# Elastic isotropy in the bending of a dislocation beneath a Ge {111} facet

**On the geometry.** A dislocation in Ge ends on a growing (111) facet in an oxide trench, away from the oxide walls. Take its Burgers vector $\mathbf b$ along [110]. In the $(1\bar10)$ plane, measure the line angle $\beta$ and the facet-normal angle $\gamma$ from $\mathbf b$ towards [001], so $\cos\gamma=\sqrt{2/3}$. This plane is a mirror plane of the crystal containing $\mathbf b$ and the normal. A line in it is therefore stationary against tilts out of it, with cubic elasticity too.

**On "energy per unit advance".** The grown line stays fixed. Unit advance of the facet adds a length $1/\cos(\gamma-\beta)$, so the quantity to minimise is $W=E(\beta)/\cos(\gamma-\beta)$, which gives

$$\frac{E'(\beta)}{E(\beta)}=\tan(\gamma-\beta).$$

**Where isotropy enters.** It enters through $E$ alone. Take the bulk logarithmic line energy, with cut-off radii $R$ and $r_0$ independent of $\beta$. For an isotropic solid $E_0\propto 1-\nu\cos^2\beta$, hence

$$\frac{\nu\sin2\beta_0}{1-\nu\cos^2\beta_0}=\tan(\gamma-\beta_0).$$

**On dropping it.** Let $H=2C_{44}+C_{12}-C_{11}$. The isotropic average of the cubic stiffness has $\mu=C_{44}-H/5$, $\lambda=C_{12}-H/5$ and $\nu=\lambda/[2(\lambda+\mu)]$. The remainder changes the energy density by

$$-\frac H2\Big[\sum_a\varepsilon_{aa}^2-\tfrac15\big((\mathrm{tr}\,\varepsilon)^2+2\,\varepsilon{:}\varepsilon\big)\Big],$$

where $a$ runs over the cube axes.

**Why the old strain field suffices.** At fixed displacement jump, the first-order change of the field does no work in the logarithmic coefficient, because the isotropic dislocation exerts no net force. So the isotropic strains may be inserted. In units of $b/(4\pi r)$, with $\theta$ measured from the edge component of $\mathbf b$ and $z$ along the line, they are

$$\varepsilon_{rr}=\varepsilon_{\theta\theta}=-\frac{1-2\nu}{1-\nu}\sin\beta\sin\theta,\quad \varepsilon_{r\theta}=\frac{\sin\beta\cos\theta}{1-\nu},\quad \varepsilon_{\theta z}=\cos\beta.$$

Resolving them on the cube axes and integrating over $\theta$ gives

$$E=\frac{b^2}{32\pi}\ln\frac R{r_0}\left[8\mu\,\frac{1-\nu\cos^2\beta}{1-\nu}-HG\right].$$

With $x=\sin^2\beta$ and $\tau=1/(1-\nu)$,

$$G=\tfrac25-\tfrac45x+2x^2+\tau\left(\tfrac{12}5x-4x^2\right)+\tau^2\left(-\tfrac{13}{20}x+\tfrac12x^2+\tfrac34x^3\right).$$

**On the shift.** Put $\eta=H/(8\mu)$ and $g=(1-\nu)G/(1-\nu\cos^2\beta)$. To first order in $\eta$, the stationary condition becomes

$$\frac{\nu\sin2\beta}{1-\nu\cos^2\beta}-\eta g'(\beta)=\tan(\gamma-\beta).$$

Expand about $\beta_0$, using $\sec^2=1+\tan^2$ and the isotropic condition:

$$\boxed{\delta\beta=\eta\,g'(\beta_0)\,\frac{1-\nu\cos^2\beta_0}{1-2\nu+3\nu\cos^2\beta_0}}$$

The last fraction is positive for $0<\nu<1/2$, so the isotropic stationary point is a minimum within the plane.

**On its size in Ge.** The compiled values (Råsander 2015) $C_{11}=129$ GPa, $C_{12}=48$ GPa and $C_{44}=67$ GPa give $H=53$ GPa, $\nu=0.199$ and $\eta=0.117$.

| Quantity | Angle (degrees) |
|---|---|
| facet normal, $\gamma$ | 35.26 |
| isotropic line, $\beta_0$ | 24.93 |
| first correction, $\delta\beta$ | 1.42 |
| corrected line, $\beta_0+\delta\beta$ | 26.35 |

The correction is positive and turns the line towards the facet normal. It removes 13.7 % of the isotropic bend $\gamma-\beta_0$.

The plot below shows the two sides of the stationary condition against $\beta$ for Ge, with $\nu=0.199$ and $\eta=0.117$ held fixed, and the left side drawn both without and with the first-order cubic term. Each crossing with $\tan(\gamma-\beta)$ is a stationary line direction. The cubic term lowers the left side at $\beta_0$, so the crossing moves towards the facet normal but stays well short of it.

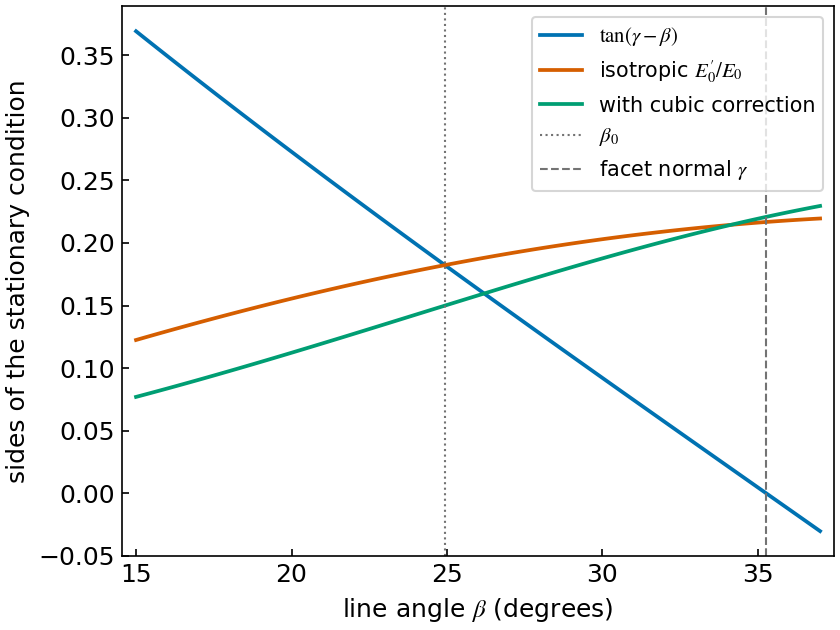

